# Why does the Hartree–Fock electron gas polarise before its spin susceptibility diverges?

## Question

I am modelling conduction electrons in a doped semiconductor with one isotropic parabolic valley, at zero temperature and in the Hartree–Fock approximation. The assumed parameters are an effective mass of 0.07 free-electron masses and a relative permittivity of 13. The density is set so that $r_s$ = 3.9, with lengths measured in the effective Bohr radius.

In three dimensions I get

$$\frac{\chi}{\chi_P}=\frac{1}{1-\alpha r_s/\pi},\qquad \alpha=\left(\frac{4}{9\pi}\right)^{1/3},$$

where $\alpha$ = 0.521, so $\chi$ diverges at $r_s$ = 6.03. But when I compare total energies, the fully polarised state has already won at $r_s$ = 5.45. For a two-dimensional sheet the corresponding values are 2.22 and 2.01.

How can the gas turn ferromagnetic while its susceptibility is still finite? Why is there no partly polarised phase in between? And what does the model say at my $r_s$, for a bulk layer and for a sheet? I would like two derivations that do not lean on each other.

## Answer

The susceptibility tests the curvature of the energy at zero polarisation. The ferromagnetic transition compares the energy at zero polarisation with the energy at full polarisation. The curve can bend upwards at its start and still end below its starting value, and here it does so in a window of densities. Below, the first route computes the total energy from the exchange hole in real space. The second uses the one-electron levels at the two Fermi surfaces and never computes a total exchange energy.

### Conventions

Let $D$ be 3 for the bulk layer and 2 for the sheet. The sheet has zero thickness and the same permittivity on both sides. The electrons have mass $m$ and repel each other with the energy $Q/r$, where

$$Q=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r},\qquad a=\frac{\hbar^2}{mQ}.$$

A uniform background neutralises the charge. With $n$ the density per volume or per area, $r_s$ is defined by

$$\frac{4\pi}{3}(r_sa)^3=\frac1n\quad(D=3),\qquad \pi(r_sa)^2=\frac1n\quad(D=2).$$

The polarisation is $\zeta=(N_\uparrow-N_\downarrow)/N$, taken between 0 and 1. The electrons of each spin fill a ball in $k$-space (a disc for $D=2$) of radius $k_\sigma$. Since the number of electrons in a ball grows as $k_\sigma^D$,

$$k_\uparrow=k_Fu,\quad k_\downarrow=k_Fv,\qquad u=(1+\zeta)^{1/D},\quad v=(1-\zeta)^{1/D}.$$

Here $k_F$ is the radius at $\zeta=0$, and $E_F=\hbar^2k_F^2/2m$. From $k_F^3=3\pi^2n$ and $k_F^2=2\pi n$ respectively,

$$k_Fa=\frac{1}{\alpha r_s}\quad(D=3),\qquad k_Fa=\frac{\sqrt2}{r_s}\quad(D=2).$$

It saves writing to use one dimensionless coupling:

$$\lambda=\frac{\alpha r_s}{\pi}\quad(D=3),\qquad \lambda=\frac{\sqrt2\,r_s}{\pi}\quad(D=2).$$

Because $Qk_F/E_F=2/(k_Fa)$, this means $Qk_F=2\pi\lambda E_F$ for $D=3$ and $Qk_F=\pi\lambda E_F$ for $D=2$.

A magnetic field enters through the Zeeman splitting $\Delta\ge0$: it lowers each up electron by $\Delta/2$ and raises each down electron by $\Delta/2$. The field's orbital action is left out. The spin susceptibility is proportional to $d\zeta/d\Delta$ at $\Delta=0$, and $\chi_P$ is its value for the same mass and density with $Q=0$. The factors that turn $\zeta$ into a magnetisation and $\Delta$ into a field cancel in $\chi/\chi_P$.

### Route 1: total energy from the exchange hole

**Kinetic energy.** The mean of $k^2$ over a ball of radius $k_\sigma$ is $\frac{D}{D+2}k_\sigma^2$. The two spins hold the fractions $u^D/2$ and $v^D/2$ of the electrons, so the kinetic energy per electron is

$$t(\zeta)=\frac{D}{D+2}E_F\,\frac{u^{D+2}+v^{D+2}}{2}.$$

**Exchange energy.** In a Slater determinant of plane waves the direct Coulomb energy of the uniform density cancels against the background. What remains, for volume or area $\Omega$, is

$$E_x=-\frac{\Omega}{2}\sum_\sigma\int d^Dr\,\frac{Q}{r}\,\rho_\sigma(r)^2,\qquad \rho_\sigma(r)=\int_{k<k_\sigma}\frac{d^Dk}{(2\pi)^D}\,e^{i\mathbf k\cdot\mathbf r}.$$

With $x=k_\sigma r$ the density matrices are

$$\rho_\sigma=\frac{k_\sigma^3}{2\pi^2}\frac{j_1(x)}{x}\quad(D=3),\qquad \rho_\sigma=\frac{k_\sigma^2}{2\pi}\frac{J_1(x)}{x}\quad(D=2).$$

For $D=3$ the space integral becomes

$$\int d^3r\,\frac Qr\rho_\sigma^2=\frac{Qk_\sigma^4}{\pi^3}\int_0^\infty\frac{j_1^2}{x}\,dx .$$

The recurrences $j_0'=-j_1$ and $j_1'=j_0-2j_1/x$ give $(j_0^2+j_1^2)'=-4j_1^2/x$. The bracket falls from 1 at $x=0$ to 0 at infinity, so the integral is $1/4$. The exchange energy density of one spin is then $-Qk_\sigma^4/8\pi^3$. Dividing by that spin's density $k_\sigma^3/6\pi^2$ gives, per electron of that spin,

$$-\frac{3}{4\pi}Qk_\sigma\qquad(D=3).$$

For $D=2$,

$$\int d^2r\,\frac Qr\rho_\sigma^2=\frac{Qk_\sigma^3}{2\pi}\int_0^\infty\frac{J_1^2}{x^2}\,dx .$$

The Weber–Schafheitlin formula, valid for $0<\mu<2\nu+1$, reads

$$\int_0^\infty\frac{J_\nu^2}{x^\mu}dx=\frac{\Gamma(\mu)\,\Gamma\!\left(\nu+\frac{1-\mu}{2}\right)}{2^\mu\,\Gamma\!\left(\frac{1+\mu}{2}\right)^2\Gamma\!\left(\nu+\frac{1+\mu}{2}\right)}.$$

With $\nu=1$ and $\mu=2$ it gives $4/3\pi$. The energy density of one spin is $-Qk_\sigma^3/3\pi^2$, and division by $k_\sigma^2/4\pi$ gives

$$-\frac{4}{3\pi}Qk_\sigma\qquad(D=2).$$

Now insert $Qk_F$ in terms of $\lambda$. The prefactors become $\frac32\lambda E_F$ and $\frac43\lambda E_F$, which are both $\frac{2D}{D+1}\lambda E_F$. Weighting the two spins by their fractions, the total energy per electron is

$$\boxed{\,e(\zeta)=E_F\left[\frac{D}{D+2}\,\frac{u^{D+2}+v^{D+2}}{2}-\frac{2D\lambda}{D+1}\,\frac{u^{D+1}+v^{D+1}}{2}\right]}$$

**Susceptibility.** For small $\zeta$,

$$\frac{(1+\zeta)^p+(1-\zeta)^p}{2}=1+\frac{p(p-1)}{2}\zeta^2+\dots$$

The kinetic term has $p=1+2/D$ and contributes $E_F\zeta^2/D$. The exchange term has $p=1+1/D$ and contributes $-\lambda E_F\zeta^2/D$. In a field one minimises

$$e(0)+\frac{E_F}{D}(1-\lambda)\zeta^2-\frac{\Delta}{2}\zeta,\qquad\text{so}\qquad \zeta=\frac{D\,\Delta}{4E_F(1-\lambda)}.$$

Setting $\lambda=0$ gives the Pauli response, and therefore

$$\frac{\chi}{\chi_P}=\frac1{1-\lambda}.$$

It diverges at $\lambda=1$, that is at $r_s=\pi/\alpha$ = 6.03 for $D=3$ and at $r_s=\pi/\sqrt2$ = 2.22 for $D=2$.

**Why intermediate polarisations lose.** Differentiating the boxed energy, with $du/d\zeta=u^{1-D}/D$ and $dv/d\zeta=-v^{1-D}/D$, gives

$$\frac{de}{d\zeta}=E_F\,(u-v)\left[\frac{u+v}{2}-\lambda\right].$$

For $0<\zeta<1$ the factor $u-v$ is positive. The mean $(u+v)/2$ falls steadily from 1 to $2^{1/D-1}$, because $u^{1-D}<v^{1-D}$. The slope can therefore change sign at most once, and then from positive to negative. An interior stationary point is a maximum, so the lowest energy lies at $\zeta=0$ or at $\zeta=1$. This rules out a partly polarised phase.

**Crossing of the end points.** At $\zeta=1$ we have $u=2^{1/D}$ and $v=0$, so

$$e(1)-e(0)=E_F\left[\frac{D}{D+2}\left(2^{2/D}-1\right)-\frac{2D\lambda}{D+1}\left(2^{1/D}-1\right)\right].$$

The difference of squares contains the factor $2^{1/D}-1$, which cancels when the bracket is set to zero:

$$\lambda_*=\frac{D+1}{2(D+2)}\left(2^{1/D}+1\right).$$

This is 0.904 for $D=3$ and 0.905 for $D=2$. In terms of $r_s$ the crossings are at 5.45 and 2.01. Both values of $\lambda_*$ are below 1, so the paramagnet still has positive curvature when it loses. The lowest state jumps from $\zeta=0$ to $\zeta=1$: a first-order transition.

At $\lambda_*$ the energy curve rises from $\zeta=0$, passes over a maximum and returns to its starting value at $\zeta=1$; halfway between $\lambda_*$ and 1 it still bends upwards at first but ends below its start, and at $\lambda=1$ the initial rise is gone. The curves show the boxed energy for the bulk gas, $D=3$, measured from $e(0)$ in units of $E_F$, with $\lambda$ held fixed along each curve.

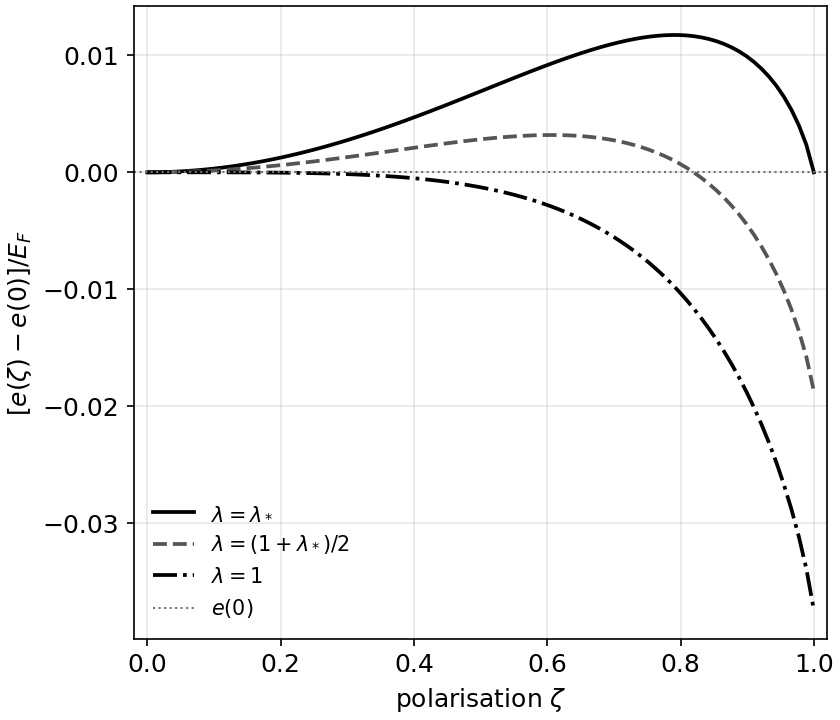

### Route 2: Fermi-surface levels and the work of spin transfer

This route starts again from the conventions and uses no energy formula from Route 1.

**The levels.** Let $n_{\mathbf k\sigma}$ be the occupations and $V$ the Fourier transform of $Q/r$. Apart from a term fixed by the cancelling uniform charges, the Hartree–Fock energy is

$$E=\sum_{\mathbf k\sigma}\frac{\hbar^2k^2}{2m}n_{\mathbf k\sigma}-\frac1{2\Omega}\sum_\sigma\sum_{\mathbf k\ne\mathbf k'}V(\mathbf k-\mathbf k')\,n_{\mathbf k\sigma}n_{\mathbf k'\sigma}.$$

Its derivative with respect to one occupation is the one-electron level

$$\varepsilon_\sigma(k)=\frac{\hbar^2k^2}{2m}-\int_{k'<k_\sigma}\frac{d^Dk'}{(2\pi)^D}V(\mathbf k-\mathbf k').$$

For $D=3$, $V(\mathbf p)=4\pi Q/p^2$; for $D=2$, $V(\mathbf p)=2\pi Q/p$. Both decrease with $p$, so the integral over the centred ball does not grow as $\mathbf k$ moves outwards. The level therefore rises with $k$, and filling a ball for each spin is self-consistent.

**The level at the Fermi surface.** Only $k=k_\sigma$ is needed. Put the origin of $\mathbf p=\mathbf k'-\mathbf k$ on the surface of the ball and measure $\theta$ from the inward normal. A ray then stays inside the ball up to $p=2k_\sigma\cos\theta$. For $D=3$ the factor $p^2$ in the volume element cancels the denominator:

$$\int\frac{d^3p}{p^2}=2\pi\int_0^{\pi/2}2k_\sigma\cos\theta\,\sin\theta\,d\theta=2\pi k_\sigma .$$

For $D=2$ the factor $p$ cancels in the same way:

$$\int\frac{d^2p}{p}=\int_{-\pi/2}^{\pi/2}2k_\sigma\cos\theta\,d\theta=4k_\sigma .$$

With the prefactors $4\pi Q/(2\pi)^3$ and $2\pi Q/(2\pi)^2$, the exchange shift at the Fermi surface is

$$-\frac{Qk_\sigma}{\pi}\quad(D=3),\qquad -\frac{2Qk_\sigma}{\pi}\quad(D=2).$$

In terms of $\lambda$ both are $-2\lambda E_F\,k_\sigma/k_F$. Hence

$$\varepsilon_\uparrow(k_\uparrow)=E_F(u^2-2\lambda u),\qquad \varepsilon_\downarrow(k_\downarrow)=E_F(v^2-2\lambda v).$$

**Susceptibility.** In a field, a partly polarised state is self-consistent when both spins have the same chemical potential: $\varepsilon_\uparrow(k_\uparrow)-\Delta/2=\varepsilon_\downarrow(k_\downarrow)+\Delta/2$. The splitting that holds a polarisation $\zeta$ is thus

$$\boxed{\,\Delta(\zeta)=E_F\left[(u^2-v^2)-2\lambda(u-v)\right]}$$

For small $\zeta$, $u^2-v^2\approx4\zeta/D$ and $u-v\approx2\zeta/D$. To first order

$$\Delta=\frac{4E_F}{D}(1-\lambda)\,\zeta .$$

Dividing the response by its value at $\lambda=0$ gives $\chi/\chi_P=1/(1-\lambda)$, with the divergence at $\lambda=1$ as before.

**The jump.** Remove the field and transfer electrons slowly from the down to the up Fermi surface. Since $\varepsilon_\sigma$ is the derivative of $E$ with respect to occupation, each transferred electron costs $\varepsilon_\uparrow(k_\uparrow)-\varepsilon_\downarrow(k_\downarrow)=\Delta(\zeta)$. A change $d\zeta$ transfers $N\,d\zeta/2$ electrons. The cost per electron of the gas, from none to full polarisation, is

$$w=\frac12\int_0^1\Delta(\zeta)\,d\zeta .$$

The integral needs the areas

$$\int_0^1(u^p-v^p)\,d\zeta=\frac{2D}{D+p}\left(2^{p/D}-1\right),\qquad p=1,2,$$

and so

$$w=E_F\left[\frac{D}{D+2}\left(2^{2/D}-1\right)-\frac{2D\lambda}{D+1}\left(2^{1/D}-1\right)\right].$$

The work vanishes at $\lambda_*=\frac{D+1}{2(D+2)}(2^{1/D}+1)$. This is an equal-area rule: at $\lambda_*$ the positive and negative areas under $\Delta(\zeta)$ cancel. Writing $\Delta=E_F(u-v)(u+v-2\lambda)$ shows that for $2^{1/D-1}<\lambda<1$ the splitting is first positive and then negative. The transfer first costs energy and then releases it. Stopping part-way is never the cheapest choice, since the accumulated work has a maximum where $\Delta$ changes sign.

The lower edge of that window has a direct meaning. In the fully polarised gas without a field, the highest filled up level is $E_F(2^{2/D}-2\lambda\,2^{1/D})$, while the lowest empty down level is at zero, since no down electrons are present to exchange with. The filled level is the lower of the two when $\lambda>2^{1/D-1}$. From there on, the polarised state resists the transfer of a single electron back to the other spin.

### The numbers, and your $r_s$

Raising $r_s$ takes each gas through three thresholds:

| Threshold in $r_s$ | Condition | Bulk, $D=3$ | Sheet, $D=2$ |
|---|---|---|---|
| Polarised state becomes a local minimum | $\lambda=2^{1/D-1}$ | 3.80 | 1.57 |
| Energies cross | $\lambda=\lambda_*$ | 5.45 | 2.01 |
| Paramagnetic $\chi$ diverges | $\lambda=1$ | 6.03 | 2.22 |

At the crossing the enhancement $\chi/\chi_P$ is finite: 10.4 in the bulk and 10.6 in the sheet. The energy maximum between the two phases satisfies $u+v=2\lambda_*$, which puts it at $\zeta$ = 0.791 and $\zeta$ = 0.769. Between the second and third thresholds, $1/(1-\lambda)$ describes a paramagnet that is a local minimum but no longer the lowest state.

For your assumed mass and permittivity, $a$ = 9.83 nm. The value $r_s$ = 3.9 then means different things in the two geometries:

- **Bulk layer.** The density is 4.24 × 10¹⁵ $\mathrm{cm^{-3}}$ and $\lambda$ = 0.647. The paramagnet is the lower state, with $\chi/\chi_P$ = 2.83. Full polarisation would cost 0.137 meV per electron. Your $r_s$ is above the first threshold, so the polarised state is already a local minimum.
- **Sheet.** The density is 2.17 × 10¹⁰ $\mathrm{cm^{-2}}$ and $\lambda$ = 1.76. All three thresholds have been passed. The energy falls all the way from $\zeta=0$ to $\zeta=1$, and full polarisation gains 0.348 meV per electron. Here $1/(1-\lambda)$ is negative and is not the susceptibility of a stable state.

These energies belong to the model. The thresholds in $r_s$ do not depend on the assumed mass and permittivity, which enter through $a$.

### What each route assumes

**Both routes** assume zero temperature, a large system, one isotropic parabolic valley, a uniform background, no spin–orbit coupling and the bare $Q/r$ repulsion. The state is a single Slater determinant with one filled ball per spin along a common axis. Correlation beyond that determinant is left out. "Lowest state" means lowest within this family; spatially modulated or non-collinear determinants are not compared.

**Route 1** needs the total energy at every $\zeta$, whether or not the state is self-consistent. It treats $\zeta$ as a variational parameter and makes no use of one-electron levels. By the Rayleigh–Ritz principle each energy is an upper bound to the ground-state energy at its polarisation. Two upper bounds do not fix the order of the energies they bound, so the crossing is a result about the Hartree–Fock gas.

**Route 2** needs the levels at the two Fermi surfaces, and it needs them to be derivatives of the energy with respect to occupation. Its susceptibility requires a common chemical potential in the field. Its jump requires a continuous path of filled balls from $\zeta=0$ to $\zeta=1$, including the stretch where the states are unstable at fixed field. The populations are held fixed along that stretch, so the work integral remains defined.